# Cycle-averaged softening by superposed ultrasonic shear

When a metal ribbon or stud is squeezed while a tool shears it back and forth, shear takes up part of the yield condition and leaves less for compression. For a von Mises rigid-plastic metal of yield stress $Y$, carrying the shear stress $t_0\sin\omega t$ while it flows axially, the time-averaged axial stress is

$$
\bar s=\frac{2Y}{\pi}\,E(m),\qquad m=\frac{3t_0^2}{Y^2}\le 1,\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta .
$$

Here $E$ is the complete elliptic integral of the second kind, written with the parameter $m$ (the square of the modulus $k$). At $m=1$ the shear amplitude just reaches the yield stress in pure shear, and $\bar s=2Y/\pi$. This page derives the result and then shows that a constant axial rate cannot reach that endpoint and gives one flow that does.

## 1. Premises and conventions

Axis $z$ is the pressing direction and axis $x$ is the direction of the ultrasonic motion. Compression is counted positive in the axial stress $s$ and in the axial strain rate $\dot e$. The shear strain rate $\dot\gamma$ is the engineering one, twice the tensor component.

1. **Stress state.** In the element considered the stress is uniform. Its nonzero components are $\sigma_{zz}=-s$ and $\sigma_{xz}=\sigma_{zx}=\tau$. The lateral normal stresses are zero.
2. **Material.** The metal is isotropic and rigid-plastic. It has no elastic strain, and $Y$ is constant: it depends neither on strain, nor on strain rate, nor on temperature.
3. **Yield and flow.** Yielding follows the von Mises criterion. Plastic flow follows the associated flow rule stated in section 3.
4. **Shear.** The shear stress is imposed as $\tau=t_0\sin\omega t$ with $t_0\ge 0$.
5. **Continuous axial flow.** The element is being compressed, $\dot e>0$, at every instant of the cycle except possibly at isolated instants.

Premise 5 says that the axial motion is imposed and the axial stress responds. Section 6 shows how the answer changes when the axial stress is imposed instead.

## 2. The yield condition for compression plus shear

The von Mises criterion uses the deviatoric stress $\mathbf S$, which is the stress minus its mean normal part. The mean normal stress is $-s/3$. Subtracting it from the diagonal gives

$$
\mathbf S=\begin{pmatrix} s/3&0&\tau\\ 0&s/3&0\\ \tau&0&-2s/3\end{pmatrix}.
$$

The sum of the squares of all entries is

$$
\mathbf S:\mathbf S=\frac{s^2}{9}+\frac{s^2}{9}+\frac{4s^2}{9}+2\tau^2=\frac{2}{3}s^2+2\tau^2 .
$$

The von Mises equivalent stress is $\sqrt{\tfrac32\,\mathbf S:\mathbf S}$. It may not exceed $Y$, so every admissible stress satisfies

$$
s^2+3\tau^2\le Y^2 .
$$

Two special cases fix the meaning of the constants. With $\tau=0$, yielding occurs at $s=Y$, so $Y$ is the uniaxial yield stress. With $s=0$, yielding occurs at $|\tau|=Y/\sqrt3$, which is the yield stress in pure shear.

The second case also limits the imposed shear. At the peak of the cycle $|\tau|=t_0$, and the inequality can be met by a real $s$ if and only if $3t_0^2\le Y^2$. This is the condition $m\le1$. A larger shear stress cannot be imposed on this material.

## 3. Why axial flow fixes the axial stress

Whenever $3\tau^2<Y^2$, the yield inequality alone permits a range of $s$. The flow rule selects one value. For the von Mises criterion the associated rule makes the strain-rate tensor $\mathbf D$ proportional to the deviatoric stress:

$$
\mathbf D=\dot\lambda\,\mathbf S,\qquad \dot\lambda\ge0,
$$

where $\dot\lambda>0$ is possible only if the stress lies on the yield surface, $s^2+3\tau^2=Y^2$. Inside the surface $\dot\lambda=0$ and the metal is rigid.

Reading off the components, with $\dot e=-D_{zz}$ and $\dot\gamma=2D_{xz}$, gives

$$
\dot e=\frac23\dot\lambda s,\qquad \dot\gamma=2\dot\lambda\tau .
$$

Now apply premise 5. If $\dot e>0$, the first relation requires both $\dot\lambda>0$ and $s>0$. The first of these puts the stress on the yield surface, and the second selects the positive root:

$$
s(t)=\sqrt{Y^2-3t_0^2\sin^2\omega t}=Y\sqrt{1-m\sin^2\omega t}.
$$

The size of $\dot e$ has dropped out. This follows from the rate independence in premise 2: the flow rule sets the direction of flow, while $\dot\lambda$ adjusts to the imposed speed. At the isolated instants where $\dot e$ may vanish, $s$ need not be fixed by this argument. Since it is bounded by $Y$, isolated instants contribute nothing to a time integral.

Dividing the two rate relations gives the accompanying shear flow wherever $s>0$:

$$
\frac{\dot\gamma}{\dot e}=\frac{3\tau}{s}.
$$

This ratio will matter at the endpoint $m=1$.

## 4. The cycle average

Let $\theta=\omega t$. One period of the shear corresponds to $0\le\theta\le2\pi$, so the time average is

$$
\bar s=\frac{1}{2\pi}\int_0^{2\pi}Y\sqrt{1-m\sin^2\theta}\;d\theta .
$$

The integrand contains $\sin^2\theta$ alone. It is therefore unchanged by $\theta\to\theta+\pi$ and by $\theta\to\pi-\theta$. These two symmetries make the four quarter cycles contribute equally, hence

$$
\bar s=\frac{4Y}{2\pi}\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta=\frac{2Y}{\pi}E(m).
$$

This is the stated result. The frequency has cancelled: within these premises, the softening depends on the shear stress amplitude and on $Y$, through $m$.

The first symmetry also shows that, for $m>0$, the axial stress repeats twice per shear cycle. Shear to the left and shear to the right lower it equally.

## 5. How the softening grows with amplitude

**Monotonic decrease.** For $0\le m<1$, differentiation under the integral gives

$$
\frac{d\bar s}{dm}=-\frac{Y}{\pi}\int_0^{\pi/2}\frac{\sin^2\theta}{\sqrt{1-m\sin^2\theta}}\;d\theta<0 .
$$

The integral for $\bar s$ is continuous up to $m=1$, because its integrand is continuous and bounded there. The mean stress thus falls steadily from $Y$ at $m=0$ to its lowest value at $m=1$.

**Small amplitude.** The binomial series reads

$$
\sqrt{1-x}=1-\frac{x}{2}-\frac{x^2}{8}-\frac{x^3}{16}-\cdots .
$$

Set $x=m\sin^2\theta$ and average over the cycle. The averages of $\sin^2\theta$, $\sin^4\theta$ and $\sin^6\theta$ are $1/2$, $3/8$ and $5/16$. Therefore

$$
\frac{\bar s}{Y}=1-\frac m4-\frac{3m^2}{64}-\frac{5m^3}{256}-\cdots .
$$

The leading drop is $3t_0^2/(4Y^2)$, quadratic in the shear amplitude. Every omitted term is negative, so a truncated series lies above the full result for $m>0$. At $m=1/4$ the terms shown give 0.93427, against 0.93422 from the elliptic integral.

**Relative amplitude.** Let $q=\sqrt3\,t_0/Y$ be the shear amplitude divided by the yield stress in pure shear, so that $m=q^2$. The table lists the cycle mean and the lowest instantaneous axial stress, $Y\sqrt{1-q^2}$, which occurs at the shear peaks.

| $q$ | $\bar s/Y$ | lowest $s/Y$ |
|---|---|---|
| 0 | 1 | 1 |
| 1/4 | 0.984 | 0.968 |
| 1/2 | 0.934 | 0.866 |
| 3/4 | 0.839 | 0.661 |
| 1 | 0.637 | 0 |

## 6. Imposed axial motion versus imposed axial stress

The last column answers a different question. Suppose the axial stress is held at a constant value $p\ge0$ instead of the axial motion being imposed. The element stays rigid as long as

$$
p^2+3t_0^2\sin^2\omega t<Y^2
$$

throughout the cycle. The left side is largest at the shear peaks. Yielding is first reached there, when

$$
p=Y\sqrt{1-m}.
$$

For $0<m\le1$ this threshold is lower than $\bar s$, because it is the minimum of the function whose mean is $\bar s$. The two quantities have different meanings:

- $Y\sqrt{1-m}$ is the constant axial stress at which yielding is first reached, at the shear peaks.
- $(2Y/\pi)E(m)$ is the mean axial stress during axial flow that continues through the whole cycle.

At $m=1$ the first is zero and the second is $2Y/\pi$. A calculation of the mean pressing force during imposed flow needs the second.

The relative shear amplitude $q=\sqrt3\,t_0/Y=\sqrt m$ is varied from 0 to 1 in the figure, which shows both stresses divided by the constant $Y$. They coincide without shear and then separate: at $q=1$ the threshold for first yield has dropped to zero, while the mean stress during continuous flow is still 0.637 $Y$.

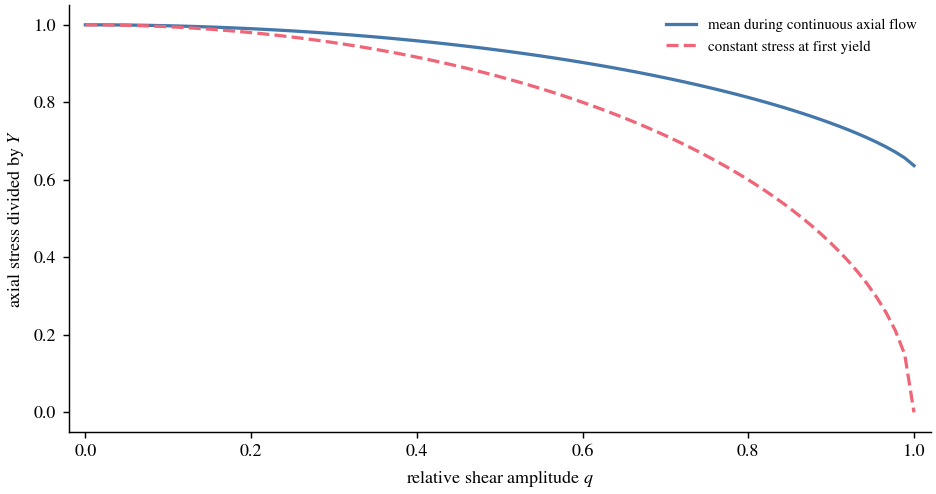

## 7. The endpoint: shear amplitude just at yield

Put $t_0=Y/\sqrt3$, so $m=1$. Since $1-\sin^2\theta=\cos^2\theta$, the axial stress becomes

$$
s=Y|\cos\theta| .
$$

The absolute value comes from the positive root in section 3. Its average is elementary:

$$
\bar s=\frac{2Y}{\pi}\int_0^{\pi/2}\cos\theta\;d\theta=\frac{2Y}{\pi}.
$$

The fractional reduction relative to $Y$ is $1-2/\pi$. By the monotonic decrease in section 5, it is the largest reduction within these premises.

### A constant axial rate cannot reach the endpoint

At the shear peaks $s=0$, and the ratio $\dot\gamma/\dot e=3\tau/s$ has no finite value. To see the consequence, keep $\dot e$ constant and take $m<1$ first. The shear strain accumulated in the quarter cycle from $\theta=0$ to $\theta=\pi/2$ is

$$
\Delta\gamma=\frac1\omega\int_0^{\pi/2}\dot e\,\frac{3\tau}{s}\,d\theta
=\frac{\sqrt3\,\dot e}{\omega}\int_0^{\pi/2}\frac{\sqrt m\,\sin\theta}{\sqrt{1-m\sin^2\theta}}\;d\theta ,
$$

where $3t_0/Y=\sqrt{3m}$ was used. Substitute $u=\cos\theta$. Then $\sin\theta\,d\theta=-du$ and $1-m\sin^2\theta=1-m+mu^2$, which gives

$$
\Delta\gamma=\frac{\sqrt3\,\dot e}{\omega}\int_0^1\frac{\sqrt m\;du}{\sqrt{1-m+mu^2}}
=\frac{\sqrt3\,\dot e}{\omega}\,\operatorname{arsinh}\sqrt{\frac{m}{1-m}}
=\frac{\sqrt3\,\dot e}{\omega}\,\operatorname{artanh}\sqrt m .
$$

The last step holds because $\tanh y=\sqrt m$ implies $\sinh y=\sqrt{m/(1-m)}$ for $y\ge0$. As $m\to1$ the shear strain grows without bound. A strictly constant axial rate at $m=1$ would need an infinite shear excursion in each quarter cycle.

The mean stress still has the finite limit $2Y/\pi$. With a constant axial rate, this value is approached from $m<1$.

### An axial rate that does reach it

Premise 5 allows the axial rate to vanish at isolated instants. Choose

$$
\dot e(\theta)=\frac{\pi}{2}\,\dot e_0\,|\cos\theta| ,
$$

where $\dot e_0>0$ is the cycle-averaged axial rate. The prefactor is correct because the average of $|\cos\theta|$ is $2/\pi$. Away from the shear peaks the flow rule gives

$$
\dot\gamma=\dot e\,\frac{3\tau}{s}
=\frac{\pi}{2}\dot e_0|\cos\theta|\;\frac{\sqrt3\,\sin\theta}{|\cos\theta|}
=\frac{\sqrt3\,\pi}{2}\,\dot e_0\sin\theta .
$$

The factor $|\cos\theta|$ has cancelled, and the shear rate extends continuously to the peaks. The multiplier is

$$
\dot\lambda=\frac{3\dot e}{2s}=\frac{3\pi\dot e_0}{4Y},
$$

a positive constant. With this same value at the peaks, the flow rule is satisfied there too: $s=0$ gives $\dot e=0$, while the shear rate stays finite. All premises therefore hold at $m=1$. Integrating $\dot\gamma$ over time gives an oscillating shear strain of amplitude

$$
\gamma_0=\frac{\sqrt3\,\pi}{2}\,\frac{\dot e_0}{\omega}.
$$

## 8. Where the work goes

The lower mean axial stress does not mean that less total work is needed to deform the metal. The plastic work rate per unit volume is

$$
\dot w=s\dot e+\tau\dot\gamma .
$$

For the endpoint flow of section 7 its two parts are

$$
s\dot e=\frac\pi2Y\dot e_0\cos^2\theta,\qquad
\tau\dot\gamma=\frac\pi2Y\dot e_0\sin^2\theta .
$$

Each has the cycle average $\frac\pi4Y\dot e_0$. Together they give $\frac\pi2Y\dot e_0$. Compression without shear at the same mean rate takes $Y\dot e_0$. The axial drive thus supplies less work than before, the shear drive supplies an equal amount, and the total is larger by the factor $\pi/2$.

This calculation also separates two averages. The axial work per unit of axial strain is $\frac\pi4Y$, whereas the time-averaged axial stress is $\frac2\pi Y$. They differ because the chosen flow is fastest when the axial stress is highest. A constant axial rate would make the two averages equal. The result on this page is the time average, and multiplying it by a constant area gives the time-averaged force.

## 9. Numerical illustration: a model ribbon with shear just at yield

Consider an interior patch of a model metal ribbon under a bonding tool. The yield stress is assumed to be $Y=$ 120 MPa. The shear oscillates at 100 kHz, and the mean axial strain rate is 30 s$^{-1}$. The patch is a square of side 0.05 mm at the moment considered. Its stress is taken as uniform, and its area as constant over one cycle. The axial rate follows the modulated form of section 7.

**Shear amplitude.** The condition $m=1$ requires

$$t_0=Y/\sqrt3,$$

which is 69.3 MPa.

**Stress through a quarter cycle.** With $\tau=t_0\sin\theta$ and $s=Y\cos\theta$:

| $\theta$ | $\tau$ (MPa) | $s$ (MPa) |
|---|---|---|
| 0° | 0 | 120.0 |
| 30° | 34.6 | 103.9 |
| 60° | 60.0 | 60.0 |
| 90° | 69.3 | 0 |

**Mean axial stress.** The formula $\bar s=2Y/\pi$ gives 76.4 MPa, a reduction of 36.3 % from $Y$. As a hand check, the trapezoidal rule applied to the four axial stresses in the table gives 74.6 MPa. It lies below the integral because $\cos\theta$ is concave on this quarter cycle, so the chords run under the curve.

**Mean force on the patch.** Multiplying by the patch area gives 0.191 N, compared with 0.300 N for flow without shear.

**Shear motion.** With $\omega=2\pi f$, the shear strain amplitude $\gamma_0$ is 1.30 × 10⁻⁴.

**Work.** Per unit of axial strain, the axial drive supplies 94.2 J/cm³ and the shear drive supplies the same amount. The total is 188 J/cm³, compared with 120 J/cm³ for compression alone. In this model ribbon, shear just at yield lowers the mean axial stress to 76.4 MPa while raising the total plastic work.